Dear colleague,

The contact angle of a droplet depends on its size when the contact line carries a free energy of its own. For your Au–Si droplets on Si(111) I derive this dependence in a model with one free coordinate and solve it in closed form. I then show that the solution also satisfies the equilibrium conditions for a droplet of arbitrary shape, and work out what you can extract from measured shapes.

## Premises and conventions

I represent the silicon by a flat, rigid, homogeneous plane. The droplet is an incompressible liquid of fixed composition at fixed temperature. It exchanges no matter with the substrate or the vapour, so its volume $V$ is fixed, and no gravity acts on it.

The liquid–vapour, solid–vapour and solid–liquid interfaces have free energies per area $\gamma$, $\gamma_{sv}$ and $\gamma_{sl}$, with $\gamma>0$. The line where the three phases meet has a free energy per length $\tau$, the line tension, which may have either sign. All four are constants: they do not depend on curvature, on the contact angle or on direction in the substrate plane. The contact angle $\theta$ is measured through the liquid. The positions of the substrate plane and of the liquid surface are fixed by convention, and all lengths and tensions refer to that choice.

Relative to the dry substrate, the part of the free energy that depends on the shape is

$$F=\gamma A-(\gamma_{sv}-\gamma_{sl})A_{sl}+\tau L, \tag{1}$$

where $A$ is the area of the liquid–vapour surface, $A_{sl}$ the wetted area and $L$ the length of the contact line. I assume partial wetting, $|\gamma_{sv}-\gamma_{sl}|<\gamma$, and define the Young angle $\theta_Y$ and a signed length $\ell$ by

$$\cos\theta_Y=\frac{\gamma_{sv}-\gamma_{sl}}{\gamma},\qquad \ell=\frac{\tau}{\gamma}. \tag{2}$$

These premises are the range of validity of everything below.

## A model with one coordinate

Let the droplet be a spherical cap of height $h$ whose contact line is a circle of radius $r$. The sphere to which the cap belongs has radius $R$, and its centre lies at height $h-R$ above the substrate. Pythagoras' theorem, $R^2=r^2+(R-h)^2$, gives $R$. The angle follows from $\cos\theta=(R-h)/R$ and $\sin\theta=r/R$:

$$R=\frac{r^2+h^2}{2h},\qquad \cos\theta=\frac{r^2-h^2}{r^2+h^2},\qquad \sin\theta=\frac{2rh}{r^2+h^2}. \tag{3}$$

The aspect ratio is $t=h/r=\tan(\theta/2)$. These relations cover the whole range $0<\theta<\pi$, including overhanging caps with $h>r$.

A horizontal slice at height $z$ is a disc of area $\pi(h-z)(2R-h+z)$. Integrating it from $0$ to $h$ gives the volume, and the curved surface has the area $2\pi Rh$:

$$V=\frac{\pi}{6}h\,(3r^2+h^2),\qquad A=\pi(r^2+h^2). \tag{4}$$

The other two measures in (1) are $A_{sl}=\pi r^2$ and $L=2\pi r$.

I express the volume through the radius $R_0$ of a full sphere with the same content, $V=4\pi R_0^3/3$. The constraint is then the cubic $h^3+3r^2h=8R_0^3$. Its left side increases with $h$, so it has one real root. The substitution $h=2r\sinh u$ turns it into $\sinh 3u=4R_0^3/r^3$, and therefore

$$h(r)=2r\sinh\!\left[\frac13\,\operatorname{arsinh}\frac{4R_0^3}{r^3}\right]. \tag{5}$$

The free energy at fixed volume is now an explicit function of the single coordinate $r$:

$$F(r)=\pi\gamma\left[(1-\cos\theta_Y)\,r^2+h(r)^2\right]+2\pi\tau r. \tag{6}$$

This is the whole model. As $r\to0$ the height tends to $2R_0$ and $F$ tends to $4\pi\gamma R_0^2$, the free energy of a detached sphere. As $r\to\infty$ the droplet flattens and $F$ grows without bound, because $\cos\theta_Y<1$.

## The stationary cap

Differentiating the volume in (4) gives $dV=\pi rh\,dr+\tfrac{\pi}{2}(r^2+h^2)\,dh$. With $dV=0$ and (3),

$$\frac{dh}{dr}=-\frac{2rh}{r^2+h^2}=-\sin\theta. \tag{7}$$

The curved area then changes at the rate

$$\frac{dA}{dr}=2\pi\,(r-h\sin\theta)=2\pi r\,\frac{r^2-h^2}{r^2+h^2}=2\pi r\cos\theta .$$

The wetted area changes at the rate $2\pi r$ and the length of the line at the rate $2\pi$. Adding the three contributions to (1), I obtain

$$F'(r)=2\pi r\left[\gamma\cos\theta-(\gamma_{sv}-\gamma_{sl})+\frac{\tau}{r}\right]. \tag{8}$$

The bracket is the inward force per unit length of contact line. It vanishes for a stationary cap, which gives the Young equation with line tension:

$$\boxed{\;\gamma_{sv}-\gamma_{sl}=\gamma\cos\theta+\frac{\tau}{r},\qquad \cos\theta=\cos\theta_Y-\frac{\tau}{\gamma r}\;} \tag{9}$$

No expansion in $\ell/r$ was made. The factor $1/r$ is the ratio of the gain in line length to the gain in wetted area when the line advances. A positive line tension gives $\theta>\theta_Y$, a negative one gives $\theta<\theta_Y$, and in both cases $\theta\to\theta_Y$ as $r\to\infty$.

You can check the sign and the factor on a hemisphere. There $h=r$ and $dh/dr=-1$, so the curved area does not change to first order. An advance $dr$ gains the wetting energy $2\pi r\gamma\cos\theta_Y\,dr$ and costs the line energy $2\pi\tau\,dr$. The two balance at $r=\ell/\cos\theta_Y$, provided this is positive, and that is (9) at $\theta=\pi/2$.

## Closed form and numbers

Since $t^2=(1-\cos\theta)/(1+\cos\theta)$, equation (9) fixes the entire droplet once its contact radius is chosen:

$$h=r\sqrt{\frac{(1-\cos\theta_Y)\,r+\ell}{(1+\cos\theta_Y)\,r-\ell}},\qquad R_0=\frac12\left[h\,(3r^2+h^2)\right]^{1/3}. \tag{10}$$

This holds for every $r$ at which (9) gives $|\cos\theta|<1$.

For a model droplet of the Au–Si kind I assume $\gamma=0.8$ J/m², $\theta_Y=45^\circ$ and $\tau=1$ nN, so that $\ell=1.25$ nm. These three values are assumed parameters. The numbers that follow from them belong to the model and are not properties of the alloy or of Si(111).

The table gives the stationary caps for five contact radii. Its last column is the angle at the same contact radius when the sign of $\tau$ is reversed.

| $r$ (nm) | $\cos\theta$ | $\theta$ (degrees) | $h$ (nm) | $R_0$ (nm) | $\theta$ for $-\tau$ (degrees) |
|---|---|---|---|---|---|
| 5 | 0.457 | 62.8 | 3.05 | 3.18 | 16.8 |
| 10 | 0.582 | 54.4 | 5.14 | 5.94 | 33.7 |
| 20 | 0.645 | 49.9 | 9.30 | 11.4 | 39.7 |
| 50 | 0.682 | 47.0 | 21.7 | 27.9 | 42.9 |
| 100 | 0.695 | 46.0 | 42.5 | 55.3 | 44.0 |

Take the volume of the second row. A direct numerical minimisation of (6) at this volume returns $r=10.00$ nm, in agreement with the closed form. Without line tension the same volume would spread to $r=10.85$ nm. The line tension thus pulls the edge in by 0.85 nm and raises the angle by 9.4 degrees.

## Which solutions are minima

Equation (9) holds at maxima of $F$ as well as at minima. I now separate the two, and by a minimum I mean a local minimum among caps of the same volume.

From (4), $r=2R_0/[t(3+t^2)]^{1/3}$. Inserting this into (8) gives

$$F'(r)=2\pi\gamma R_0\left[\lambda-\Lambda(\theta)\right],\qquad \lambda=\frac{\ell}{R_0},\qquad \Lambda(\theta)=\frac{2(\cos\theta_Y-\cos\theta)}{[t(3+t^2)]^{1/3}}. \tag{11}$$

At a given Young angle, volume and line tension therefore act on the stationary angle through the single number $\lambda$. The stationary caps are the solutions of $\Lambda(\theta)=\lambda$.

To find the shape of $\Lambda$ I need the second derivative of $F$. Equation (7) gives $r\,dt/dr=-(\sin\theta+t)$. With $d\theta=(1+\cos\theta)\,dt$ and $(1+\cos\theta)\,t=\sin\theta$ this becomes

$$r\,\frac{d\theta}{dr}=-\sin\theta\,(2+\cos\theta).$$

The angle thus falls monotonically from $\pi$ to $0$ as the contact radius grows at fixed volume. Differentiating (8) once more and writing $c=\cos\theta$, I find

$$F''(r)=2\pi\gamma\left[g(c)-\cos\theta_Y\right],\qquad g(c)=c+(1-c^2)(2+c). \tag{12}$$

The line tension is absent from (12) because its term in (6) is linear in $r$.

The cubic $g$ rises from $g(-1)=-1$ to a maximum at $c=(\sqrt{10}-2)/3$ and then falls to $g(1)=1$. It therefore passes through the value $\cos\theta_Y$ once in this interval, on its rising part. I call the corresponding angle $\theta_s$. It exceeds $\theta_Y$, since $g(c)>c$ inside the interval. The substitution $c=-\tfrac23+\tfrac{2\sqrt{10}}{3}\sin\varphi$ reduces $g(c)=\cos\theta_Y$ to $\sin3\varphi=(27\cos\theta_Y-2)/(20\sqrt{10})$. The rising part corresponds to the principal branch of the arcsine, so

$$\cos\theta_s=-\frac23+\frac{2\sqrt{10}}{3}\,\sin\!\left[\frac13\arcsin\frac{27\cos\theta_Y-2}{20\sqrt{10}}\right]. \tag{13}$$

We have $F''>0$ for $\theta<\theta_s$ and $F''<0$ for $\theta>\theta_s$. By (11), and because $d\theta/dr<0$, the slope of $\Lambda$ has the sign of $F''$. Hence $\Lambda$ rises from $-\infty$ at $\theta\to0$, passes through zero at $\theta_Y$, reaches its maximum $\lambda_s=\Lambda(\theta_s)$ and returns to zero as $\theta\to\pi$. Three cases follow.

- For $\lambda\le0$ there is one stationary cap. It has $\theta\le\theta_Y$ and is a minimum.
- For $0<\lambda<\lambda_s$ there are two. The one with $\theta_Y<\theta<\theta_s$ is a minimum. The one with $\theta>\theta_s$ is a maximum, which separates the sessile droplet from the detached sphere at $r=0$. The two merge at $\lambda=\lambda_s$.
- For $\lambda>\lambda_s$ there is none. Then $F'>0$ at every $r$, and the free energy falls all the way to the detached sphere.

With the assumed parameters, $\theta_s=118.3^\circ$ and $\lambda_s=1.11$. A sessile minimum exists for $R_0>\ell/\lambda_s=1.13$ nm, and at this limit the contact radius is 1.06 nm. All the caps in the table have $\theta<\theta_s$ and are minima. The volume of the second row has $\lambda=0.210$, and its second solution of (9), the maximum, lies at $\theta=172.9^\circ$ and $r=0.736$ nm.

For positive $\tau$ it remains to compare the sessile minimum with the detached sphere. Eliminating $\tau$ from (6) by means of (9) gives the free energy of a stationary cap, $F=\pi\gamma r^2(1+t^2+\cos\theta_Y-2\cos\theta)$. The sphere has $4\pi\gamma R_0^2=\pi\gamma r^2[t(3+t^2)]^{2/3}$. The two are equal at the angle $\theta_b$ that solves

$$\cos\theta_Y=[t(3+t^2)]^{2/3}-1-t^2+2\cos\theta. \tag{14}$$

There is one such angle between $\theta_Y$ and $\theta_s$. At $\lambda=0$ the free energy falls from $r=0$ to the minimum, so the cap lies below the sphere. At $\lambda=\lambda_s$ it rises from $r=0$ to the stationary point, so the cap lies above. In between, the free energy of the minimum increases monotonically with $\tau$ at fixed volume, at the rate $2\pi r$.

For the model droplet the root of (14) is $\theta_b=82.7^\circ$, which corresponds to $R_0=1.61$ nm. Larger droplets have their lowest free energy on the substrate. Between $R_0=1.13$ nm and $R_0=1.61$ nm the sessile cap is metastable with respect to the detached sphere.

The figure compares the free energy (6) of a cap with that of the detached sphere of the same volume, as a function of $r/R_0$ at $\theta_Y=45^\circ$ for four values of $\lambda$. As $\lambda$ grows from zero through $0.210$, the value for the second row of the table, the sessile minimum rises and moves to smaller $r/R_0$. At $\lambda=0.777$ it is level with the sphere but still separated from it by a barrier, and at $\lambda_s=1.11$ it merges with the maximum and disappears.

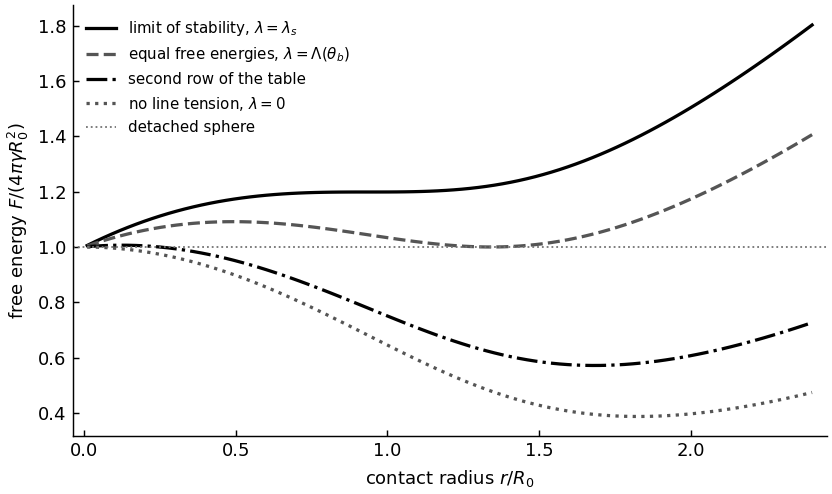

## Comparison with the general statement

I now drop the restriction to caps and keep the free energy (1). Let the droplet have any smooth shape, with a smooth contact line and an angle $\theta$ that may vary along it. Displace the liquid surface by a small distance $\xi$ along its outward normal. Let the contact line move outward in the substrate plane by $\delta n$, with $\xi=\delta n\sin\theta$ at the line so that the edge stays on the substrate.

Let $K$ be the sum of the two principal curvatures of the surface, positive for a sphere of liquid. Let $\kappa$ be the curvature of the contact line within the substrate plane, positive where the wetted region is convex. The first-variation formulas of differential geometry are

$$\begin{aligned}\delta A&=\int K\,\xi\,dA+\oint\cos\theta\;\delta n\,ds, & \delta V&=\int\xi\,dA,\\ \delta A_{sl}&=\oint\delta n\,ds, & \delta L&=\oint\kappa\,\delta n\,ds,\end{aligned} \tag{15}$$

where $s$ is the arc length along the line. I impose the fixed volume with a Lagrange multiplier $p$, the excess pressure of the liquid over the vapour. Then

$$\delta F-p\,\delta V=\int(\gamma K-p)\,\xi\,dA+\oint\left[\gamma\cos\theta-(\gamma_{sv}-\gamma_{sl})+\tau\kappa\right]\delta n\,ds. \tag{16}$$

Displacements that leave the line in place force the first integrand to vanish. The second integral must then vanish by itself for any $\delta n$. A stationary droplet therefore satisfies

$$p=\gamma K\quad\text{on the surface},\qquad \cos\theta=\cos\theta_Y-\frac{\tau\kappa}{\gamma}\quad\text{on the line}. \tag{17}$$

The first condition is the Young–Laplace law, and the second is the general form of (9).

A spherical cap has the constant curvatures $K=2/R$ and $\kappa=1/r$. If it obeys (9), it satisfies both conditions (17) with $p=2\gamma/R$. The solution of the one-coordinate model is thus stationary against every smooth deformation at fixed volume, and the restriction to caps has introduced no error in the stationary shape.

Equation (16) also shows why one coordinate suffices. On a cap $K$ is constant, so the surface integral is proportional to $\delta V$ and vanishes at fixed volume. The bracket in the line integral is constant as well, so a uniform advance $\delta n=dr$ tests it completely. What is left of (16) is (8) multiplied by $dr$.

The model reproduces the pressure too. Varying $h$ at fixed $r$ in (1) and (4) gives $2\pi\gamma h=\tfrac{\pi}{2}(r^2+h^2)\,p$, which is $p=2\gamma/R$ by (3). The line tension affects the pressure through the value of $R$ that it selects. For the second row of the table, $R=12.3$ nm and $p=130$ MPa.

The general statement adds the meaning of $1/r$: it is the signed curvature of the contact line in the substrate plane. A straight line has $\kappa=0$ and meets the substrate at $\theta_Y$ whatever the value of $\tau$. The rim of a circular dry patch of radius $r$ has $\kappa=-1/r$, so the correction there has the opposite sign to that for a droplet.

## What your measurements determine

From the height and contact radius of each droplet, (3) gives $\cos\theta$. Under my premises the points $(1/r,\cos\theta)$ lie on a straight line with intercept $\cos\theta_Y$ and slope $-\ell$. Multiplying all four tensions by a common factor changes no shape, so you need an independent value of $\gamma$ to convert $\ell$ into $\tau$.

Two droplets of different size suffice to fix the line. If their radii are known and their angles have independent errors of standard deviation $\sigma_\theta$, in radians, first-order error propagation gives

$$\ell=\frac{\cos\theta_2-\cos\theta_1}{1/r_1-1/r_2},\qquad \sigma_\ell=\frac{\sigma_\theta\sqrt{\sin^2\theta_1+\sin^2\theta_2}}{|1/r_1-1/r_2|}. \tag{18}$$

Suppose you read angles to $1^\circ$ on the model droplets with $r_1=10$ nm and $r_2=100$ nm. Then $\sigma_\ell=0.21$ nm, which corresponds to an uncertainty of 0.17 nN in $\tau$. By (9), the angle of a sessile model droplet exceeds $\theta_Y$ by more than this reading error when $r$ is below 100 nm.

The abscissa has to be the inverse radius of the contact line. Since $r=R\sin\theta$, a plot against $1/R$ has the limiting slope $-\ell/\sin\theta_Y$ for large droplets. A plot against $1/R_0$ has the limiting slope $-\tfrac12\ell\,[t_Y(3+t_Y^2)]^{1/3}$, with $t_Y=\tan(\theta_Y/2)$. Reading these slopes as $-\ell$ would multiply the line tension of the model by 1.41 and by 0.548, respectively.

The slope also depends on where you place the substrate plane. Keep the fitted sphere and lower the plane by a distance $d$ into the solid. Then $R$ is unchanged and $h$ becomes $h+d$, so $\cos\theta=(R-h)/R$ is replaced by

$$\cos\theta^*=\cos\theta-\frac{d}{R}=\cos\theta_Y-\frac{\ell+d\sin\theta}{r}. \tag{19}$$

For large droplets $\theta$ tends to $\theta_Y$, and the ratio of the new contact radius to the old one tends to one. Your plot then has the same intercept as before, but its limiting slope yields

$$\tau^*=\tau+\gamma d\sin\theta_Y. \tag{20}$$

For the model droplet a shift of $d=0.2$ nm adds 0.11 nN, or 11 percent of the assumed line tension. A value of $\tau$ that you obtain from (9) is therefore defined together with the position of the Si(111) plane from which you measured the heights.